\section*{The best number of lossy L-sections in a power-amplifier match}

\subsection*{Conventions and statement}

\paragraph{The network.}
A load resistance $R_L$ is to be transformed, at one angular frequency $\omega$, into the smaller resistance $R_{\mathrm{in}}=R_L/r$ that the output transistor is to see, so that $r>1$. Voltages and currents are peak phasors with time factor $e^{i\omega t}$, and the elements are lumped and linear. The network is a cascade of $n$ L-sections, numbered from the load. Each has a shunt capacitor on its load side and a series inductor on its transistor side. The impedance seen toward the load after $k$ sections is required to be a real number $R_k$, with $R_0=R_L$ and $R_n=R_{\mathrm{in}}$. The ratio $x_k$ and the section Q, written $q_k$, are defined by
\begin{equation}
x_k=\frac{R_{k-1}}{R_k}>1,\qquad q_k=\sqrt{x_k-1},\qquad \prod_{k=1}^{n}x_k=r .
\label{eq:def}
\end{equation}
Sections are called equal when their ratios are equal.

\paragraph{What ``loss'' means.}
An inductor of reactance $X=\omega L$ has a series resistance $X/Q$, with the same quality factor $Q$ for all inductors. The capacitors are lossless. With $P_{\mathrm{in}}$ the mean power entering the network and $P_L$ the mean power reaching the load, the loss is
\begin{equation}
\Lambda=\ln\frac{P_{\mathrm{in}}}{P_L}.
\label{eq:loss}
\end{equation}
The efficiency is $e^{-\Lambda}$, and the loss in decibels is $10\Lambda/\ln 10$. For $\Lambda\ll1$ the dissipated fraction $1-e^{-\Lambda}$ reduces to $\Lambda$. Since $P_{\mathrm{in}}$ is the power that actually enters, the output impedance of the transistor does not appear.

\paragraph{The statement to be proved.}
Let $\simeq$ denote equality to first order in $1/Q$. Then $n$ equal sections lose
\begin{equation}
\Lambda\simeq\frac{F(n)}{Q},\qquad F(n)=n\sqrt{r^{1/n}-1}.
\label{eq:F}
\end{equation}
If $n$ is treated as continuous, $F$ is least when the ratio per section is the root $x_*>1$ of
\begin{equation}
x\ln x=2(x-1),
\label{eq:root}
\end{equation}
and at that point
\begin{equation}
n_*=\frac{\ln r}{\ln x_*},\qquad
\Lambda_{\min}\simeq c\,\frac{\ln r}{Q},\qquad
c=\frac{x_*}{2\sqrt{x_*-1}} .
\label{eq:result}
\end{equation}
The two constants are $x_*=4.92$ and $c=1.24$.

\subsection*{First route: impedances and a stationary point}

\paragraph{One section, with the resistance left in.}
Let a section be terminated in the resistance $R$, and put $p=\omega CR$ for its capacitor $C$. The parallel combination of $R$ and $C$ has the impedance
\begin{equation}
\frac{R}{1+ip}=\frac{R}{1+p^2}-i\,\frac{pR}{1+p^2}.
\label{eq:par}
\end{equation}
The input is real when the inductor cancels the imaginary part, which fixes $X=pR/(1+p^2)$. The inductor then adds its resistance $X/Q$ to the real part. Setting the sum equal to $R/x$ gives
\begin{equation}
\frac{R}{x}=\frac{R}{1+p^2}\left(1+\frac{p}{Q}\right),
\qquad\text{or}\qquad
p^2-\frac{x}{Q}\,p-(x-1)=0 .
\label{eq:quad}
\end{equation}
The product of the two roots is $-(x-1)<0$, so one root is positive and describes a capacitor:
\begin{equation}
p=\frac{x}{2Q}+\sqrt{q^2+\frac{x^2}{4Q^2}},\qquad q^2=x-1 .
\label{eq:p}
\end{equation}
Thus $p$ exceeds $q$ and tends to it as $Q\to\infty$. The capacitor has to transform below the target resistance, because the inductor's resistance supplies the remainder.

\paragraph{Where the power goes.}
The same current flows through the inductor's resistance and through the real part of \eqref{eq:par}. These two resistances stand in the ratio $p/Q$, and so do the powers they take. The capacitor dissipates nothing, so the power taken by the real part of \eqref{eq:par} reaches $R$. The loss of the section is therefore
\begin{equation}
\lambda=\ln\left(1+\frac{p}{Q}\right).
\label{eq:lambda}
\end{equation}
No expansion has been made so far.

\paragraph{What has to be small.}
The square root in \eqref{eq:p} expands in powers of the square of $x/(2Qq)=(q+1/q)/(2Q)$, which gives $p=q+x/(2Q)+x^2/(8qQ^2)+\dots$. Insert this in \eqref{eq:lambda}, expand the logarithm and use $x=1+q^2$:
\begin{equation}
\lambda=\frac{q}{Q}+\frac{1}{2Q^2}
+\frac{1}{Q^3}\left(\frac{1}{8q}-\frac{q}{4}-\frac{q^3}{24}\right)+O(Q^{-4}).
\label{eq:series}
\end{equation}
In the second-order term, the contribution $x/2$ from the shift of $p$ and the contribution $-q^2/2$ from the logarithm have combined to $1/2$. Keeping the first term requires both $Q\gg q$ and $Q\gg1/q$. The second condition is visible in the ratio of the second term to the first, which is $1/(2Qq)$.

\paragraph{Why the losses add.}
Each section is terminated in the real resistance for which it was designed, and the power leaving one section enters the next. The power ratios multiply, so their logarithms add. Equal sections have $x=r^{1/n}$ and share one value of $p$, whence
\begin{equation}
\Lambda=n\ln\left(1+\frac{p}{Q}\right)
=\frac{n\sqrt{r^{1/n}-1}}{Q}+\frac{n}{2Q^2}+O(Q^{-3}).
\label{eq:full}
\end{equation}
The first term is \eqref{eq:F}. The expansion was made section by section, so it places no separate condition on the size of the total $\Lambda$.

\paragraph{Why a best number exists.}
Adding sections lowers the $q$ of each, but it also adds inductors. Since $e^u-1>u$ for $u>0$, the choice $u=(\ln r)/n$ gives $F(n)>\sqrt{n\ln r}$. The first-order loss therefore grows without bound as the transformation is divided more finely. In the other direction, $n\to0$, the exponential $r^{1/n}$ makes $F$ diverge as well. A minimum lies between.

\paragraph{Why the best ratio does not depend on $r$.}
Take $x$ as the variable in place of $n$, with $n=\ln r/\ln x$. The total ratio then factors out:
\begin{equation}
F=f(x)\ln r,\qquad f(x)=\frac{\sqrt{x-1}}{\ln x}.
\label{eq:f}
\end{equation}
The function $f$ is the section Q spent per unit of logarithmic transformation, and it contains neither $r$ nor $Q$. Its derivative is
\begin{equation}
f'(x)=\frac{g(x)}{2x\sqrt{x-1}\,(\ln x)^2},\qquad
g(x)=x\ln x-2(x-1).
\label{eq:fprime}
\end{equation}
The denominator is positive for $x>1$, so the stationary points are the zeros of $g$. This is \eqref{eq:root}.

\paragraph{Which root, and why it is a minimum.}
Equation \eqref{eq:root} is also satisfied by $x=1$, but there $f$ diverges as $(x-1)^{-1/2}$. From $g'(x)=\ln x-1$ it follows that $g$ falls from $g(1)=0$ to a negative value at $x=e$ and then rises without bound. It has one zero $x_*$ above $1$. The derivative $f'$ is negative below this zero and positive above it, so $x_*$ gives the least value of $f$ on $x>1$.

\paragraph{The root in closed form.}
Divide \eqref{eq:root} by $x$ and put $v=\ln x-2$. The equation becomes $v=-2/x$, or $ve^{v}=-2e^{-2}$. Its solution $v=-2$ is $x=1$. The other real solution lies on the principal branch $W_0$ of the Lambert function, so that
\begin{equation}
x_*=-\frac{2}{W_0(-2e^{-2})}=4.9216.
\label{eq:lambert}
\end{equation}
Substituting $\ln x_*=2(x_*-1)/x_*$ in \eqref{eq:f} gives $f(x_*)=x_*/(2\sqrt{x_*-1})=c$, which completes \eqref{eq:result}. The best section Q is $q_*=\sqrt{x_*-1}=1.98$. At this point the expansion parameter $x/(2Qq)$ equals $c/Q$.

\subsection*{Second route: stored energy and an inequality}

\paragraph{Dissipation is proportional to stored energy.}
This route uses no impedance transformation formula and does not take the sections to be equal. An inductor carrying the current $I$ stores the mean energy $W_m=L|I|^2/4$ and absorbs the complex power $2\omega W_m(i+1/Q)$. A capacitor at the voltage $V$ stores $W_e=C|V|^2/4$ and absorbs $-2i\omega W_e$. Complex power is conserved in a lumped network (Tellegen's theorem), and the real part of that balance is
\begin{equation}
P_{\mathrm{in}}-P_L=\frac{2\omega}{Q}\sum_k W_{m,k}.
\label{eq:balance}
\end{equation}
The right side already carries a factor $1/Q$. Take as a premise that the element values and currents of the matched network differ from those of the lossless design by terms of order $1/Q$. The energies may then be evaluated in the lossless network, where one real power $P$ crosses every plane:
\begin{equation}
\Lambda\simeq\frac{2\omega}{QP}\sum_k W_{m,k}.
\label{eq:energy}
\end{equation}

\paragraph{One variable keeps the account.}
At any plane of the lossless network, write the complex power flowing toward the load as
\begin{equation}
\tfrac12VI^*=P\,(1-i\tau),\qquad\text{so that}\qquad
|V|^2|I|^2=4P^2(1+\tau^2).
\label{eq:tau}
\end{equation}
The number $\tau$ is the ratio of reactive to real power, counted positive for a capacitive impedance. It vanishes at both ends of the network. Move from the load toward the transistor. By the imaginary part of the power balance, passing a capacitor raises $\tau$ by $2\omega W_e/P$, and passing an inductor lowers it by $2\omega W_m/P$. Let $\tau$ fall from $a_k$ to $b_k$ across the $k$th inductor. Then \eqref{eq:energy} reads
\begin{equation}
Q\Lambda\simeq\sum_k(a_k-b_k).
\label{eq:cost}
\end{equation}

\paragraph{What the stored energy buys.}
The voltage is the same on both sides of a shunt capacitor. The current is the same on both sides of a series inductor, so by \eqref{eq:tau} the value of $|V|^2$ is divided there by $(1+a_k^2)/(1+b_k^2)$. At a plane where $\tau=0$ the impedance is a resistance $R$, and $|V|^2=2PR$. Comparison of the two ends gives
\begin{equation}
\ln r=\sum_k\ln\frac{1+a_k^2}{1+b_k^2}
=\sum_k\int_{b_k}^{a_k}\frac{2\tau}{1+\tau^2}\,d\tau .
\label{eq:gain}
\end{equation}
A step $d\tau$ inside an inductor thus costs the loss $d\tau/Q$ and contributes $2\tau\,d\tau/(1+\tau^2)$ to $\ln r$.

\paragraph{Real planes between the sections.}
The requirement that every section end on a real impedance means $b_k=0$. The voltage ratio across one section then gives $x_k=1+a_k^2$, which identifies $a_k$ with the $q_k$ of \eqref{eq:def}. The section Q is therefore $2\omega W_{m,k}/P$, and
\begin{equation}
Q\Lambda\simeq\sum_k q_k,\qquad \ln r=\sum_k\ln(1+q_k^2).
\label{eq:sums}
\end{equation}
For equal sections these two relations give \eqref{eq:F} again.

\paragraph{A bound for one section.}
An inequality of the form $q\ge\text{const}\times\ln(1+q^2)$ would turn the second sum in \eqref{eq:sums} into a bound on the first. To construct one, choose a number $s>1$ and define
\begin{equation}
c_s=\frac{1+s^2}{2s},\qquad h(q)=q-c_s\ln(1+q^2).
\label{eq:h}
\end{equation}
Because $2c_s=s+1/s$, the derivative factorises:
\begin{equation}
h'(q)=\frac{(q-s)(q-1/s)}{1+q^2}.
\label{eq:hprime}
\end{equation}
So $h$ rises from $h(0)=0$ up to $q=1/s$, falls until $q=s$, and rises from there on. It is nonnegative for all $q\ge0$ if and only if $h(s)\ge0$. Now
\begin{equation}
\frac{h(s)}{c_s}=\frac{2s^2}{1+s^2}-\ln(1+s^2).
\label{eq:hs}
\end{equation}
The right side equals $1-\ln2>0$ at $s=1$. Its derivative $2s(1-s^2)/(1+s^2)^2$ is negative for $s>1$, and it tends to $-\infty$ for large $s$. It therefore has one zero above $1$, namely $s_*=1.98$. As $c_s$ increases with $s$, this zero gives the largest admissible constant:
\begin{equation}
q\ge c_{s_*}\ln(1+q^2),
\label{eq:ineq}
\end{equation}
with equality at $q=0$ and at $q=s_*$.

\paragraph{Summing the bound.}
Apply \eqref{eq:ineq} to each term of \eqref{eq:sums}:
\begin{equation}
Q\Lambda\simeq\sum_k q_k\ge c_{s_*}\ln r .
\label{eq:bound}
\end{equation}
With $x=1+s^2$, the vanishing of \eqref{eq:hs} is $2(x-1)/x=\ln x$, which is \eqref{eq:root}. Hence $s_*=q_*$ and $c_{s_*}=c$, and \eqref{eq:result} is recovered without differentiating with respect to $n$. The result is now a lower bound on the first-order loss for any number of sections, equal or not. It is attained when every section has the ratio $x_*$, which is possible when $n_*$ is a whole number.

\paragraph{Equal sections remain best when $n_*$ is not whole.}
Consider all cascades with at most $N$ sections, counting $q_k=0$ as an absent section. The constraint in \eqref{eq:sums} defines a closed and bounded set, so $\sum_k q_k$ has a minimum on it. At the minimum, Lagrange's condition makes $2q_k/(1+q_k^2)$ the same for all sections present. Any two of them, $q$ and $q'$, then satisfy $(q-q')(1-qq')=0$, so they are equal or reciprocal. A single section with their combined ratio has $q''^2=(1+q^2)(1+q'^2)-1$, and
\begin{equation}
(q+q')^2-q''^2=qq'(2-qq').
\label{eq:merge}
\end{equation}
For a reciprocal pair the right side is positive, so merging the pair would lower the loss. Such a pair cannot occur at the minimum, and the best cascade consists of equal sections.

\subsection*{Whole numbers of sections and a handset match}

\paragraph{Where the best number changes.}
By \eqref{eq:fprime}, $F(n)$ falls for $n<n_*$ and rises for $n>n_*$. The best whole number is therefore one of the two neighbours of $n_*$, or $1$ if $n_*<1$. With $w=r^{1/6}$, the first two comparisons factorise as
\begin{equation}
\begin{aligned}
F(1)^2-F(2)^2&=(\sqrt r-1)(\sqrt r-3),\\
F(2)^2-F(3)^2&=(w-1)(4w^2-5w-5).
\end{aligned}
\label{eq:cross}
\end{equation}
To first order, one section is best for $r<9$. Two are best from there up to the ratio at which $4w^2-5w-5$ vanishes, which is $r=47.9$. Neither threshold depends on $Q$.

The total ratio $r$ is varied in the figure, which shows the first-order loss in the form $Q\Lambda/\ln r\simeq F(n)/\ln r$ for one, two and three equal sections. Each curve touches the bound $c=1.24$ at $r=x_*^n$, where every section has the ratio $x_*=4.92$. The lowest curve changes at $r=9$ and at $r=47.9$, and even at these crossings it lies only 3.6\% and 1.2\% above the bound.

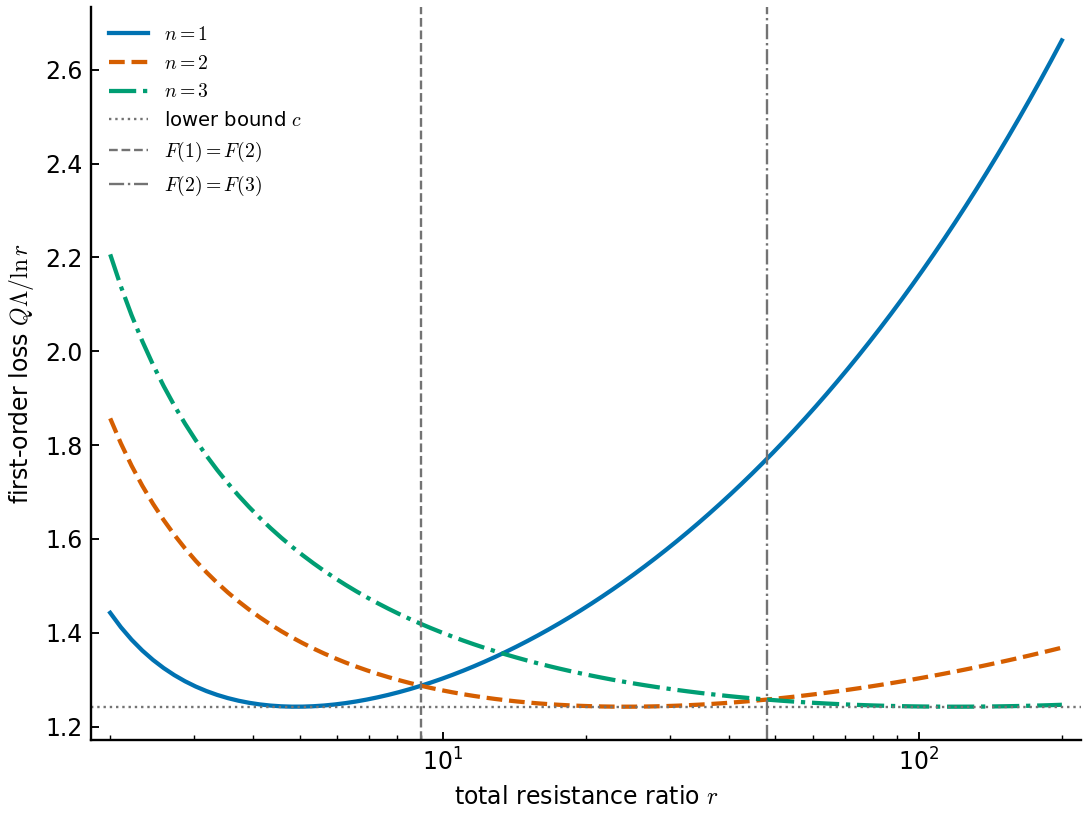

\paragraph{The numbers.}
Let a GaAs heterojunction bipolar transistor in a handset amplifier require $R_{\mathrm{in}}=3\,\Omega$ from a load $R_L=50\,\Omega$ at 1.9 GHz. The laminate inductors are modelled by an assumed quality factor $Q=40$, and the losses below belong to this model. Here $r=16.7$ and $n_*=1.77$, and \eqref{eq:result} gives a minimum of 0.380 dB. The table compares the first-order loss \eqref{eq:F} with the unexpanded loss from \eqref{eq:p} and \eqref{eq:full}; the efficiency is computed from the latter.

\begin{center}
\begin{tabular}{cccccc}
$n$ & $x$ & $q$ & first order (dB) & unexpanded (dB) & efficiency (\%)\\
\hline
1 & 16.7 & 3.96 & 0.430 & 0.431 & 90.6\\
2 & 4.08 & 1.76 & 0.381 & 0.384 & 91.5\\
3 & 2.55 & 1.25 & 0.406 & 0.410 & 91.0\\
4 & 2.02 & 1.01 & 0.439 & 0.444 & 90.3
\end{tabular}
\end{center}

Two sections lose least in both columns, and four lose more than one. The first-order loss of two sections lies 0.44\% above the continuous minimum. Their intermediate resistance is $R_1=12.2\,\Omega$. The elements follow from $\omega C_k=p/R_{k-1}$ and $\omega L_k=pR_{k-1}/(1+p^2)$ with $p=1.81$. Counted from the load, they are $C_1=3.03$ pF, $L_1=1.77$ nH, $C_2=12.4$ pF and $L_2=0.435$ nH.

\subsection*{What each route assumes}

\paragraph{Premises common to both.}
Both routes treat one frequency, lumped linear elements without mutual coupling, and real impedances at the ends and between the sections. Both take one value of $Q$ for all inductors, whatever their inductance and number. This is what allows $1/Q$ to be taken outside the sum and makes $x_*$ independent of $Q$. Both minimise the term of first order in $1/Q$, with no constraint on bandwidth or harmonic attenuation.

\paragraph{Premises of the first route.}
It assumes equal sections and treats $n$ as a real variable in the minimisation. It needs no premise about how loss perturbs the design, because \eqref{eq:p} solves the lossy section. For that reason it also yields the higher terms in \eqref{eq:series} and the conditions $Q\gg q$ and $Q\gg1/q$.

\paragraph{Premises of the second route.}
It assumes that the lossless energies may be used in \eqref{eq:balance}, and so gives no correction terms. It keeps $n$ whole and allows unequal sections, and it proves the equality of sections that the first route assumes. It also accommodates lossy capacitors. A parallel conductance $\omega C/Q_C$ dissipates $2\omega W_e/Q_C$. Since $\tau$ starts and ends at zero, its rises equal its falls, and the total electric and magnetic energies are equal. A common $Q_C$ therefore replaces $1/Q$ by $1/Q+1/Q_C$ in the first-order loss and leaves $x_*$ unchanged.

\paragraph{The constant $c$ depends on the real intermediate planes.}
Equations \eqref{eq:cost} and \eqref{eq:gain} were obtained before $b_k$ was set to zero. They hold for any ladder of series inductors and shunt capacitors with real impedances at its two ends. Since $2\tau/(1+\tau^2)\le1$, the first-order loss of such a ladder is at least $(\ln r)/Q$. The integrand reaches $1$ at $\tau=1$, whereas a real plane forces $\tau$ down to zero, where the integrand vanishes. This is the origin of $c>1$.

To see that \eqref{eq:bound} can be undercut without that premise, take two inductors with $a_1=a_2=a>1$, $b_1=1/a$ and $b_2=0$. Then
\begin{equation}
r=a^2(1+a^2),\qquad Q\Lambda\simeq2a-\frac1a .
\label{eq:complex}
\end{equation}
For the handset ratio, $a=1.90$ and $Q\Lambda\simeq3.28$, which is below $c\ln r=3.50$ and above $\ln r=2.81$. The minimum \eqref{eq:result} is thus the minimum over cascades in which each L-section transforms one resistance into another.